Student: If I raise a potential, every eigenfunction changes shape. Why should the tenth level go up, when its wavefunction is free to move away from the place I raised?

Lecturer: Because the levels can be characterized without knowing the eigenfunctions. Fix the premises first. One spinless particle lives in a bounded, connected region Ω in d = 1, 2 or 3 dimensions, with hard walls: ψ = 0 on the boundary. The potential V is real and bounded. The mass m may vary with position between two positive constants, and the Hamiltonian is H = −(ħ²/2)∇·(1/m)∇ + V. Integration by parts, with no boundary term because of the walls, turns ⟨ψ|H|ψ⟩ into

q[ψ] = ∫ [(ħ²/2m)|∇ψ|² + V|ψ|²] dᵈr.  (1)

We take (1) as the definition of the problem, on the space D of functions that vanish at the walls and have a square-integrable gradient. Rellich's compactness theorem and the spectral theorem then give a complete orthonormal set of eigenfunctions φ₀, φ₁, … with levels E₀ ≤ E₁ ≤ …, degenerate levels being repeated. For a nonzero ψ = Σ αⱼφⱼ in D, the Rayleigh quotient is

R[ψ] = q[ψ]/⟨ψ|ψ⟩ = Σ Eⱼ|αⱼ|² / Σ |αⱼ|².  (2)

Student: That is a weighted mean of the levels, so its minimum is E₀. But to reach an excited level I must stay orthogonal to the lower eigenfunctions, and those differ between the two potentials.

Lecturer: So we remove them from the statement. Take a subspace S of D of dimension n + 1, find the largest R in it, and then choose S to make that as small as possible. The min-max principle says

Eₙ = min over S of (max over ψ in S of R[ψ]).  (3)

For the span of φ₀, …, φₙ, equation (2) gives the maximum Eₙ. In any other S, orthogonality to φ₀, …, φₙ₋₁ imposes n homogeneous linear equations on n + 1 coefficients, so a nonzero solution exists. Its expansion starts at j = n, and (2) gives R ≥ Eₙ. No subspace does better than Eₙ, and one attains it.

Student: The best subspace still depends on the potential.

Lecturer: It does, but we can lend it to the other problem. Suppose problems 1 and 2 satisfy two conditions: D₂ is contained in D₁, and q₁[ψ] ≤ q₂[ψ] for every ψ in D₂. Let S be spanned by the lowest n + 1 eigenfunctions of problem 2. It is admissible in (3) for problem 1, so

Eₙ(1) ≤ max over S of R₁ ≤ max over S of R₂ = Eₙ(2).  (4)

With equal masses and regions, q₂ − q₁ = ∫ (V₂ − V₁)|ψ|² dᵈr. Hence V₁ ≤ V₂ everywhere implies Eₙ(1) ≤ Eₙ(2) for each n, including your tenth level. The index n counts levels in order of energy in each problem separately, so crossings do not affect the argument.

Student: And a heavier particle lies lower? For an oscillator, ħω does not contain the mass.

Lecturer: Writing V = ½mω²z² at fixed ω changes the potential along with the mass. Hold V fixed. If m₁ ≥ m₂ at every point, then 1/m₁ ≤ 1/m₂ multiplies the nonnegative |∇ψ|² in (1), so q₁ ≤ q₂. By (4), no level rises when the mass grows.

Student: Enlarging the region cannot work that way. The functions are not even defined on the same set.

Lecturer: Let Ω₂ lie inside Ω₁, with the same V and m on Ω₂. Extend each function of D₂ by zero. It already vanishes at the old wall, so the extension has no jump and belongs to D₁, with the same norm and the same q. Both conditions hold, and no level rises when hard walls move outward.

Student: What about angular momentum? A highly excited state with l = 0 can lie above a low state with l = 1.

Lecturer: That is why we compare at fixed radial number. Take a disk or ball of radius ρ, with d = 2 or 3, constant m and a central V(r). Write ψ as u(r) times a normalized angular harmonic, for which minus the angular Laplacian has the eigenvalue l(l + d − 2). In two dimensions l is the magnitude of the angular quantum number. Then (1) becomes

q[u; l] = ∫ {(ħ²/2m)[|u′|² + l(l + d − 2)|u|²/r²] + V|u|²} rᵈ⁻¹ dr,

integrated from 0 to ρ. Each l is a separate eigenvalue problem. Number its levels E(n, l) by n = 0, 1, …; by Sturm's oscillation theorem, n counts the radial nodes. A function with finite q at l + 1 has finite q at l. The centrifugal coefficient grows by

(l + 1)(l + d − 1) − l(l + d − 2) = 2l + d − 1,

and 1/r² ≥ 1/ρ². So the quotient at l + 1 exceeds that at l by at least ħ²(2l + d − 1)/(2mρ²). Adding a constant to R adds it to every level, and (4) gives

E(n, l + 1) ≥ E(n, l) + ħ²(2l + d − 1)/(2mρ²).  (5)

The rise with l is strict.

Student: All this gives directions. Can it say anything about the shape of the curve when I turn a perturbation on?

Lecturer: For the ground level it can. Let H(λ) = H₀ + λW, where H₀ satisfies our premises, λ is real, and W is a real function with |W| ≤ M. For normalized ψ, the energy q[ψ; λ] = q[ψ; 0] + λ⟨ψ|W|ψ⟩ is a straight line in λ, and E₀(λ) is the lowest value among these lines. Let Φ(λ) be a normalized ground state. At λ = tλ₁ + (1 − t)λ₂, with 0 ≤ t ≤ 1, linearity gives

E₀(λ) = t q[Φ(λ); λ₁] + (1 − t) q[Φ(λ); λ₂] ≥ t E₀(λ₁) + (1 − t) E₀(λ₂),  (6)

because Φ(λ) is a trial function at both ends. That is concavity. Now put w(λ) = ⟨Φ(λ)|W|Φ(λ)⟩ and use Φ(λ) as a trial function at another coupling μ:

E₀(μ) ≤ E₀(λ) + (μ − λ) w(λ).  (7)

Student: You want me to call w the slope. But you have not shown that there is a derivative.

Lecturer: Add the premise that the ground level at λ is nondegenerate, with gap g = E₁ − E₀ > 0. Inequality (7) and its copy with λ and μ exchanged trap the quotient [E₀(μ) − E₀(λ)]/(μ − λ) between w(μ) and w(λ). It remains to show that w is continuous.

Put δ = M|μ − λ|. Changing the coupling from μ to λ changes q by at most δ for any normalized function. Together with (7), this gives

q[Φ(μ); λ] ≤ E₀(μ) + δ ≤ E₀(λ) + 2δ.

If p is the weight of Φ(μ) orthogonal to Φ(λ), equation (2) makes the left side at least E₀(λ) + gp. Thus p ≤ 2δ/g, which vanishes as μ → λ. So Φ(μ) tends to Φ(λ) up to a phase, and since W is bounded, w(μ) tends to w(λ). Therefore

dE₀/dλ = ⟨Φ(λ)|W|Φ(λ)⟩.  (8)

This is the Hellmann–Feynman formula. By (7), the tangent, which is the first-order perturbation estimate, is an upper bound on E₀ at every coupling.

Student: Then the excited levels should be concave too.

Lecturer: That does not follow, because (3) puts a maximum inside the minimum. The matrix with rows (λ, 1) and (1, −λ) obeys the same min-max principle and has eigenvalues ±√(1 + λ²). The lower is concave and the upper is convex.

Student: Show me a case where I can check the bounds against the solution.

Lecturer: Take a one-dimensional model of a graded AlGaAs well, with the aluminium profile represented by the conduction-band edge V(z). It is zero for |z| < a, rises as F(|z| − a) for a < |z| < b, and equals V₀ from there to hard walls at |z| = L, so F = V₀/(b − a). Assume a = 4 nm, b = 6 nm, L = 15 nm, V₀ = 250 meV and a constant mass m = 0.07 mₑ, where mₑ is the electron mass. The results belong to this model.

A square well of depth V₀ and half-width b lies nowhere above V, and one of half-width a lies nowhere below it. With the same walls and mass, (4) gives

Eₙ(wide) ≤ Eₙ(graded) ≤ Eₙ(narrow).

For 0 < E < V₀, put k = √(2mE)/ħ and κ = √(2m(V₀ − E))/ħ. By symmetry we can work at z > 0. The central solution is f(z) = cos kz for even states and sin kz for odd ones. In a barrier starting at z = c, the solution is proportional to sinh κ(L − z), with logarithmic derivative −γ(c) at c, where γ(c) = κ coth κ(L − c). Continuity of ψ and ψ′ gives the square-well condition

f′(c) + γ(c) f(c) = 0, with c = a or b.  (9)

Student: And on the ramp?

Lecturer: Set s = (ħ²/(2mF))^(1/3) and x(z) = (z − a − E/F)/s. The Schrödinger equation becomes d²ψ/dx² = xψ, so ψ = A Ai(x) + B Bi(x), in terms of the Airy functions. Matching at x₁ = x(a), with the Wronskian Ai Bi′ − Ai′ Bi = 1/π, gives

A = π[f(a) Bi′(x₁) − s f′(a) Bi(x₁)],
B = π[s f′(a) Ai(x₁) − f(a) Ai′(x₁)].

Matching to the barrier at x₂ = x(b) requires

A[Ai′(x₂) + sγ(b) Ai(x₂)] + B[Bi′(x₂) + sγ(b) Bi(x₂)] = 0.  (10)

Level n has n nodes, so E₀ is the lowest even root and E₁ the lowest odd root. In the order wide, graded, narrow, equations (9) and (10) give

n = 0:  23.9 meV < 33.5 meV < 44.0 meV,
n = 1:  93.3 meV < 126.7 meV < 164.2 meV.

The outer edge b of the ramp is varied in the plot, which shows the two lowest levels from (9) and (10) at fixed a = 4 nm, L = 15 nm, V₀ = 250 meV and m = 0.07 mₑ. Increasing b raises the potential nowhere, and each graded level falls, always staying between the wide well's level and the narrow well's, which does not depend on b. As b approaches a, the three wells coincide and both brackets close.

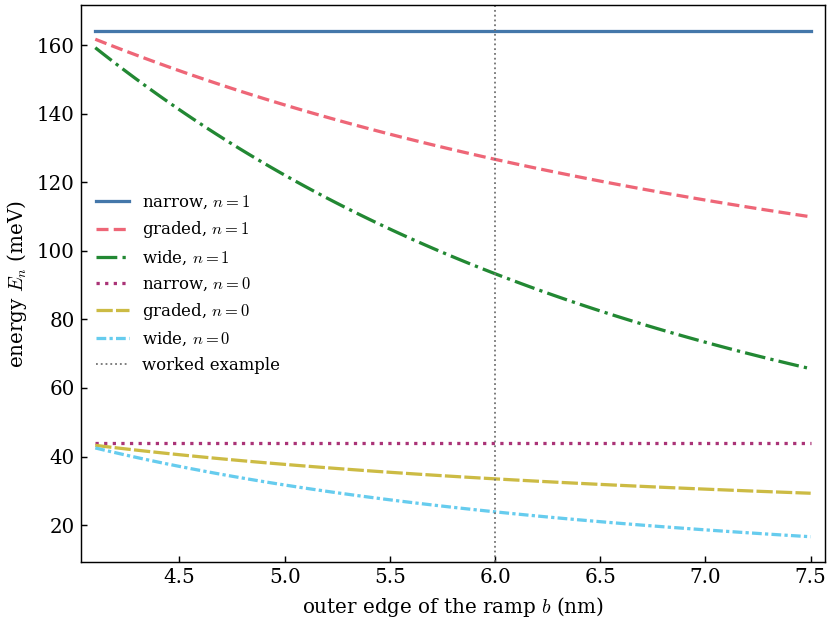

Student: Both are bracketed. Does concavity tighten anything?

Lecturer: Take the wide well as H₀, and let W = F(|z| − a) on the ramps and zero elsewhere, so that λ = 1 is the graded well. With k and κ of the wide well's ground state, the slope (8) at λ = 0 is

w(0) = (F/N) ∫ (z − a) cos² kz dz, from a to b,

where N is the integral of cos² kz from 0 to b plus that of [cos kb sinh κ(L − z)/sinh κ(L − b)]² from b to L. This gives w(0) = 13.1 meV. By (7), the graded ground level is at most 37.0 meV, which improves on the narrow well's 44.0 meV.

Student: Suppose the mass is graded too, and is larger where V is higher. The two effects then compete, and your bracket is no longer justified.

Lecturer: Then order both terms of (1). Let the mass vary in any way between m and an assumed m′ = 0.09 mₑ. The narrow well with mass m still has the larger q, so its levels remain upper bounds. The wide well with mass m′ has the smaller q, and (9) with m′ supplies the lower bounds. For every such mass profile, E₀ lies between 19.5 and 44.0 meV, and E₁ between 76.7 and 164.2 meV.